# When an edge barrier counts as strong

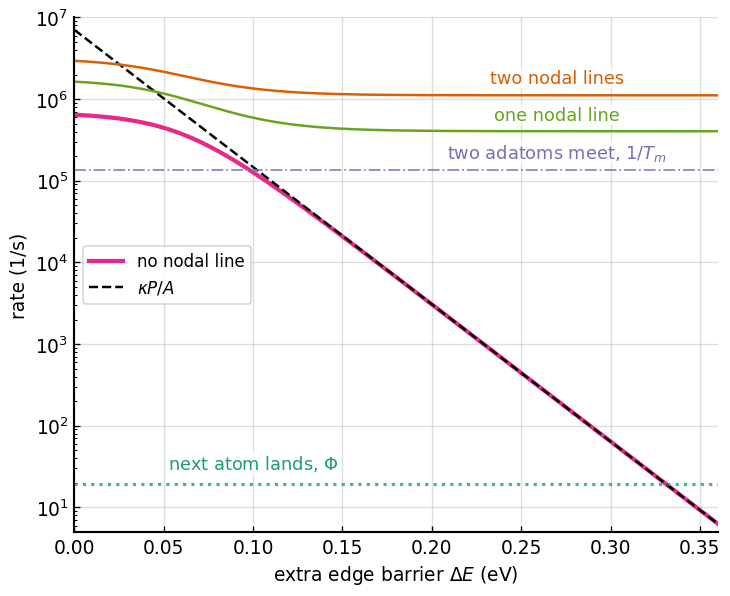

**The claim:** *Once adatoms leave the top of an island at the rate $\kappa P/A$, the edge barrier is strong, and the second layer nucleates at the rate $\Phi^2\tau$.*

Here $P$ and $A$ are the island's perimeter and area, $\kappa$ is the transfer velocity across the edge, $\tau$ the mean stay of a lone adatom, and $\Phi$ the number of atoms landing on the island per second. The first half of the claim concerns one adatom, the second half two. The figure separates them for a model disc of radius 6.5 nm at 300 K, with rough platinum-like parameters and the same barrier all round the edge.

**One adatom, evenly spread.** The dashed line is the escape rate if the density on the island were uniform. The magenta curve is the slowest decay rate of the diffusion problem. It stays below the dashed line because a uniform profile is a trial function for the lowest mode, and so gives an upper bound. At zero barrier the bound is too high by a factor of about ten: the edge drains faster than diffusion can refill it.

**Why the two lines merge.** The green and orange curves are the decay rates of density patterns with nodal lines across the disc. Towards the right they level off, because unevenness can disappear by redistribution alone, without any atom leaving. Only the nodeless mode has to wait for the edge. Once magenta lies far below green, an adatom forgets where it landed before it escapes. At 0.12 eV this separation is already almost a factor of ten, and magenta has all but joined the dashed line. The first half of the claim holds.

**Two adatoms.** Now compare magenta with the violet line, the rate at which two adatoms meet on a closed island. At 0.12 eV magenta stands near $6\times10^4\ \mathrm{s^{-1}}$. Either partner may leave, so a pair is lost at $1.2\times10^5\ \mathrm{s^{-1}}$, against a meeting rate of $1.4\times10^5\ \mathrm{s^{-1}}$. Treating both as constant rates, the chance of meeting first is

$$\frac{1.4}{1.4+1.2}\approx0.54 .$$

Nearly half the pairs fail, and $\Phi^2\tau$ is almost twice too large, on an island where the one-atom law works well.

The reason is the gap between the green plateau and the violet line, a factor of about 3. Spreading over the island takes a time of order $R^2/D$, with $R$ the radius and $D$ the diffusion constant. Finding a partner of atomic size takes longer by a factor that grows as the logarithm of $R$ over the contact distance. Larger islands therefore widen this gap: being well mixed never comes to mean being sure to meet.

**The next arrival.** The dotted line sets a limit from the other side. Where magenta reaches it, $\Phi\tau=1$, and the island is no longer usually empty. With quick meeting and irreversible dimers, the inverse mean time to the first dimer is $\Phi^2\tau/(1+2\Phi\tau)$, only a third of the claimed rate at that crossing. Still higher barriers bring it towards $\Phi/2$, where the stay no longer matters.

**What remains of the claim.** Allow each correction to lower the rate by at most 10 per cent. Both conditions then take the same form: magenta must lie at least a factor of 18 below the violet line and at least a factor of 18 above the dotted one. Mark these two heights on the magenta curve and read the barriers beneath them. On this stretch the curve falls as $e^{-\Delta E/kT}$, so the width of the window is

$$kT\,\ln\frac{1.4\times10^5/18}{18\times20}\approx0.08\ \mathrm{eV}.$$

The lines themselves are almost four decades apart, but the two margins use up about two and a half of them. Barriers reported for clean Pt(111), near 0.1 eV, fall outside the window, close to where magenta crosses violet.

"Strong" thus needs a reference rate. Against green, it means that one adatom is well mixed; against violet, that two will meet. The rate $\Phi^2\tau$ needs the second meaning, together with a barrier low enough for the island to empty between arrivals.